\section*{Correcting a defect-type fraction for classifier errors}

\subsection*{Premises and notation}

Defects found in copper lines are of two types, voids and residues. A classifier gives each defect one of two labels, ``void'' or ``residue''. The quantity sought is the fraction $q$ of voids in the population from which the defects are drawn.

For defect $i=1,\dots,m$ let $T_i=1$ if it is a void and $T_i=0$ if it is a residue. Let $Y_i=1$ if it is labelled ``void'' and $Y_i=0$ otherwise. The premises are as follows.

\begin{enumerate}
\item[(A)] The types $T_1,\dots,T_m$ are independent, and each equals 1 with probability $q$.
\item[(B)] Given all the types, the labels are independent. A void is labelled ``void'' with probability $s$, and a residue is labelled ``void'' with probability $f$. Both probabilities are the same for every defect of the type concerned.
\item[(C)] The numbers $s$ and $f$ are known, and $s\neq f$.
\end{enumerate}

The number of defects labelled ``void'' is $L=\sum_i Y_i$, and the observed labelled fraction is $r=L/m$. The probability that a defect drawn at random is labelled ``void'' is $p$. The two must be kept apart: $r$ is a random variable that varies from sample to sample, while $p$ is a fixed number. A hat marks an estimator, $E$ an expectation and $\operatorname{Var}$ a variance.

\subsection*{Results}

\paragraph{1. Correction.} The labelled probability and the true fraction are related by
\begin{equation}
p=f+(s-f)\,q,\qquad q=\frac{p-f}{s-f}.
\label{eq:relation}
\end{equation}
Putting the observed $r$ in the place of $p$ gives the estimator
\begin{equation}
\hat q=\frac{r-f}{s-f},\qquad E[\hat q]=q .
\label{eq:estimator}
\end{equation}

\paragraph{2. Sampling variance.} With $s$ and $f$ known,
\begin{equation}
\operatorname{Var}(\hat q)=\frac{p(1-p)}{m\,(s-f)^2}.
\label{eq:variance}
\end{equation}
Since $p$ is unknown, the variance is estimated from the data by
\begin{equation}
\hat V=\frac{r(1-r)}{m\,(s-f)^2},\qquad
E[\hat V]=\Bigl(1-\frac1m\Bigr)\operatorname{Var}(\hat q).
\label{eq:plugin}
\end{equation}
For $m\ge 2$ the estimate $\hat V_{\rm u}=m\hat V/(m-1)$ is therefore unbiased.

\paragraph{3. Origin of the variance.} The variance is the sum of a part from the random draw of defects and a part from the random labels:
\begin{equation}
\operatorname{Var}(\hat q)=\frac{q(1-q)}{m}
+\frac{q\,s(1-s)+(1-q)\,f(1-f)}{m\,(s-f)^2}.
\label{eq:split}
\end{equation}

\paragraph{4. Wrong rates.} If the correction is made with rates $s'$ and $f'$, $s'\ne f'$, while the classifier has the rates $s$ and $f$, the estimator $\hat q'=(r-f')/(s'-f')$ has the bias
\begin{equation}
E[\hat q']-q=\frac{q\,(s-s')+(1-q)(f-f')}{s'-f'} .
\label{eq:wrong}
\end{equation}

\paragraph{5. Estimates outside the unit interval.} If $\hat q$ falls below 0 or above 1, the value in $[0,1]$ that maximises the likelihood is the nearer end of the interval.

\subsection*{Proof of the correction}

By (A) a defect is a void with probability $q$ and a residue with probability $1-q$. These cases exclude each other and cover all defects. The law of total probability and (B) give
\begin{equation}
p=P(Y_i=1)=q\,s+(1-q)\,f=f+(s-f)\,q .
\label{eq:total}
\end{equation}
Because $s\ne f$ by (C), this linear equation has one solution for $q$, which is the second part of \eqref{eq:relation}.

The uncorrected fraction $r$ estimates $p$ and not $q$. Subtracting $q$ from \eqref{eq:total} gives the difference
\begin{equation}
p-q=(1-q)\,f-q\,(1-s).
\label{eq:naive}
\end{equation}
The first term is the probability of a residue labelled ``void''. The second is the probability of a void labelled ``residue''. The uncorrected fraction has no bias if and only if these two probabilities are equal.

\subsection*{Proof of the sampling variance}

\paragraph{Independence of the labels.} Premise (B) states independence for given types. Independence without that condition has to be derived. Let $g(y\,|\,t)$ be the probability of label $y$ for type $t$, and let $w(1)=q$, $w(0)=1-q$. Summing the joint probability over all sequences of types gives
\begin{align}
P(Y_1=y_1,\dots,Y_m=y_m)
&=\sum_{t_1,\dots,t_m}\ \prod_{i=1}^m w(t_i)\,g(y_i\,|\,t_i)\notag\\
&=\prod_{i=1}^m\Bigl[\sum_{t=0}^{1}w(t)\,g(y_i\,|\,t)\Bigr].
\label{eq:factor}
\end{align}
The first line uses (A) for the factors $w$ and (B) for the factors $g$. The second holds because each factor contains one summation variable. The bracket equals $p$ for $y_i=1$ and $1-p$ for $y_i=0$. The labels are thus independent, each with probability $p$ of being ``void'', and $L$ follows the binomial distribution with parameters $m$ and $p$.

\paragraph{Mean and variance of the labelled fraction.} Since $Y_i$ takes the values 0 and 1, $Y_i^2=Y_i$. Hence $E[Y_i]=p$ and
\begin{equation}
\operatorname{Var}(Y_i)=E[Y_i^2]-E[Y_i]^2=p-p^2=p(1-p).
\end{equation}
Variances of independent variables add, and a factor $1/m$ in a variable becomes $1/m^2$ in its variance. Therefore
\begin{equation}
E[r]=p,\qquad
\operatorname{Var}(r)=\frac{1}{m^2}\,m\,p(1-p)=\frac{p(1-p)}{m}.
\label{eq:rmoments}
\end{equation}

\paragraph{Transfer to the corrected fraction.} With $s$ and $f$ fixed, $\hat q$ is a linear function of $r$ with slope $1/(s-f)$ and a constant offset. Taking the expectation gives
\begin{equation}
E[\hat q]=\frac{E[r]-f}{s-f}=\frac{p-f}{s-f}=q,
\end{equation}
which proves \eqref{eq:estimator}. The offset does not change the variance, and the slope enters squared:
\begin{equation}
\operatorname{Var}(\hat q)=\frac{\operatorname{Var}(r)}{(s-f)^2}
=\frac{p(1-p)}{m\,(s-f)^2}.
\end{equation}
This is \eqref{eq:variance}. No expansion in powers of $1/m$ has been used, so the result holds for every $m\ge1$.

\paragraph{Estimate of the variance.} From \eqref{eq:rmoments}, $E[r^2]=p^2+p(1-p)/m$. It follows that
\begin{equation}
E[r(1-r)]=p-p^2-\frac{p(1-p)}{m}=\Bigl(1-\frac1m\Bigr)p(1-p).
\end{equation}
Division by $m(s-f)^2$ gives the expectation in \eqref{eq:plugin}. Multiplying $\hat V$ by $m/(m-1)$ removes the factor $1-1/m$.

\paragraph{Sample size.} Let $\sigma$ be the largest standard deviation allowed for $\hat q$. The condition $\operatorname{Var}(\hat q)\le\sigma^2$ is equivalent to
\begin{equation}
m\ \ge\ \frac{p(1-p)}{\sigma^2(s-f)^2}.
\label{eq:size}
\end{equation}
Since $p(1-p)=\tfrac14-(p-\tfrac12)^2\le\tfrac14$, the choice
\begin{equation}
m\ \ge\ \frac{1}{4\,\sigma^2(s-f)^2}
\label{eq:worst}
\end{equation}
meets the condition whatever the value of $q$.

\subsection*{Proof of the split into two parts}

Add and subtract $q s^2+(1-q)f^2$ in $p-p^2$:
\begin{equation}
p(1-p)=\bigl[p-q s^2-(1-q)f^2\bigr]+\bigl[q s^2+(1-q)f^2-p^2\bigr].
\label{eq:addsub}
\end{equation}
Inserting $p=qs+(1-q)f$ in the first bracket gives
\begin{equation}
p-q s^2-(1-q)f^2=q\,s(1-s)+(1-q)\,f(1-f).
\end{equation}
In the second bracket, the coefficient of $s^2$ is $q-q^2=q(1-q)$. The coefficient of $f^2$ is $(1-q)-(1-q)^2=q(1-q)$, and that of $sf$ is $-2q(1-q)$. Hence
\begin{equation}
q s^2+(1-q)f^2-p^2=q(1-q)(s-f)^2 .
\end{equation}
Dividing the sum of the two brackets by $m(s-f)^2$ gives \eqref{eq:split}.

The meaning of the parts follows from holding the types fixed. Let $\kappa=\sum_iT_i/m$ be the fraction of voids among the $m$ defects that were classified. Given the types, (B) makes the labels independent, with variance $s(1-s)$ for each of the $m\kappa$ voids and $f(1-f)$ for each of the $m(1-\kappa)$ residues. The conditional mean of $r$ is $\kappa s+(1-\kappa)f$, so
\begin{align}
E[\hat q\,|\,T_1,\dots,T_m]&=\kappa,
\label{eq:condmean}\\
\operatorname{Var}(\hat q\,|\,T_1,\dots,T_m)
&=\frac{\kappa\,s(1-s)+(1-\kappa)\,f(1-f)}{m\,(s-f)^2}.
\label{eq:condvar}
\end{align}
The variance of $\kappa$ is $q(1-q)/m$ by (A), which is the first term of \eqref{eq:split}. The expectation of \eqref{eq:condvar} is the second term, because $E[\kappa]=q$. The two terms thus answer different questions. If the fraction wanted is that of the population, both count. If it is the fraction $\kappa$ among the classified defects themselves, the variance is \eqref{eq:condvar}.

For $s=1$ and $f=0$ the second term of \eqref{eq:split} vanishes, and $\operatorname{Var}(\hat q)=q(1-q)/m$. For other rates the second term is a sum of non-negative contributions. Label errors therefore never make the variance smaller than that of error-free classification of the same number of defects.

\subsection*{Proof of the bias from wrong rates}

The expectation of $\hat q'$ is $(p-f')/(s'-f')$, since $E[r]=p$. Subtracting $q$ and using \eqref{eq:total} gives the numerator
\begin{align}
p-f'-q(s'-f')&=qs+(1-q)f-qs'-(1-q)f'\notag\\
&=q(s-s')+(1-q)(f-f').
\end{align}
Division by $s'-f'$ yields \eqref{eq:wrong}. The number $m$ does not appear in it, so classifying more defects with the same wrong rates leaves this bias unchanged.

\subsection*{Proof of the rule for estimates outside the unit interval}

As a function of $p$, the likelihood of $L$ labels ``void'' among $m$ is proportional to $p^L(1-p)^{m-L}$. For $0<p<1$ its logarithm has the derivative
\begin{equation}
\frac{L}{p}-\frac{m-L}{1-p}=\frac{m\,(r-p)}{p(1-p)},
\end{equation}
which is positive for $p<r$ and negative for $p>r$. The likelihood is continuous on $[0,1]$, so it rises up to $p=r$ and falls beyond it.

By \eqref{eq:relation}, the values $0\le q\le1$ correspond to the values of $p$ between $f$ and $s$. If $r$ lies in that range, the maximum is at $p=r$, that is at $q=\hat q$. If $r$ lies outside, the maximum is at the end of the range nearest to $r$. The linear relation takes this end to the end of $[0,1]$ nearest to $\hat q$, as stated.

Replacing $\hat q$ by that end cannot increase the squared error. If $\hat q>1$, then $0\le1-q<\hat q-q$, and if $\hat q<0$, then $0\le q<q-\hat q$. The mean \eqref{eq:estimator} and the variance \eqref{eq:variance} refer to the estimator without this replacement.

\subsection*{Numerical illustration: voids and residues in copper lines}

In a model inspection of copper lines, $m=400$ defects are drawn and classified, and $L=148$ of them are labelled ``void''. The classifier has the assumed rates $s=0.92$ for voids and $f=0.12$ for residues. The results below belong to this model.

\paragraph{Corrected fraction.} The labelled fraction is $r=0.3700$. It lies between $f$ and $s$, so the estimate lies in the unit interval:
\begin{equation}
\hat q=\frac{0.3700-0.12}{0.92-0.12}=0.3125.
\end{equation}
The corrected fraction is smaller than the labelled one. Evaluated at $q=\hat q$, the two terms of \eqref{eq:naive} show why. Residues labelled ``void'' contribute $0.0825$ to the labelled fraction, while voids labelled ``residue'' remove $0.0250$ from it.

\paragraph{Standard error.} Equation \eqref{eq:plugin} gives
\begin{equation}
\sqrt{\hat V}=\frac{1}{0.92-0.12}
\sqrt{\frac{0.3700\,(1-0.3700)}{400}}=0.03018.
\end{equation}
The square root of the unbiased variance estimate $\hat V_{\rm u}$ is $0.03021$.

With $q$ replaced by $\hat q$ in \eqref{eq:split}, the draw of defects contributes a standard deviation of $0.0232$ and the label errors contribute $0.0193$. Their squares add up to $\hat V$. If the fraction of voids among the $400$ classified defects is wanted, the second value alone is the estimated standard error.

The split of the variance into two parts, equation \eqref{eq:split}, is plotted as standard deviations against $q$, with $m=400$, $s=0.92$ and $f=0.12$ held fixed. At $q=0$ and $q=1$ the draw contributes nothing and the label errors alone make up the total. In a broad middle range, which includes the marked estimate $\hat q$, the draw is the larger part.

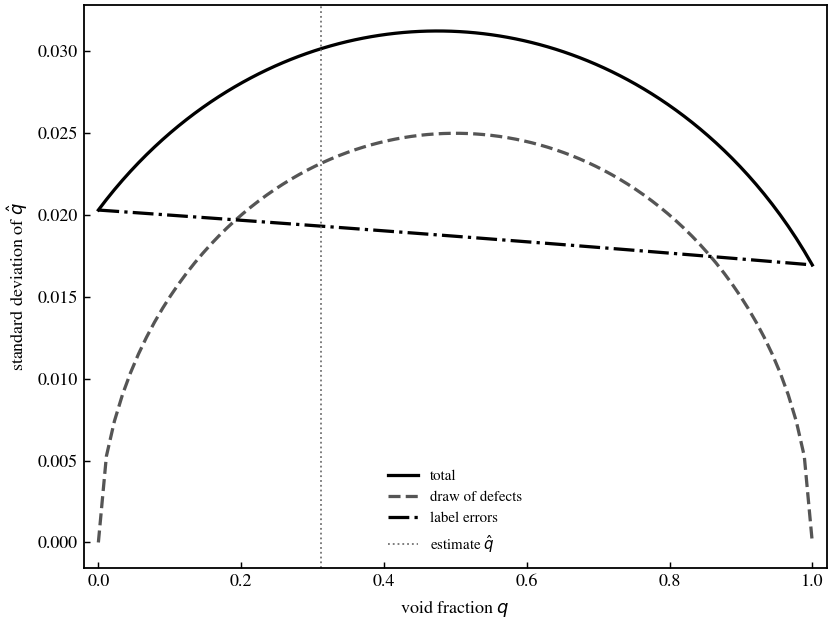

\paragraph{Effect of a wrong rate.} Suppose that the rate for residues is in fact $0.14$, a second assumed value, while $s$ is unchanged. The same labelled fraction then corresponds to $q=0.2949$. Correction with $f'=0.12$ gives a value that is too high by $0.0176$, in agreement with \eqref{eq:wrong} for $p=r$.

\paragraph{Number of defects.} For a required standard deviation of $\sigma=0.02$, equation \eqref{eq:size} with $p$ replaced by $r$ asks for $911$ defects. The bound \eqref{eq:worst}, which needs no value of $p$, asks for $977$.

The estimated void fraction of the population in this model is thus $0.312$ with a standard error of $0.030$, for the assumed classifier rates taken as known.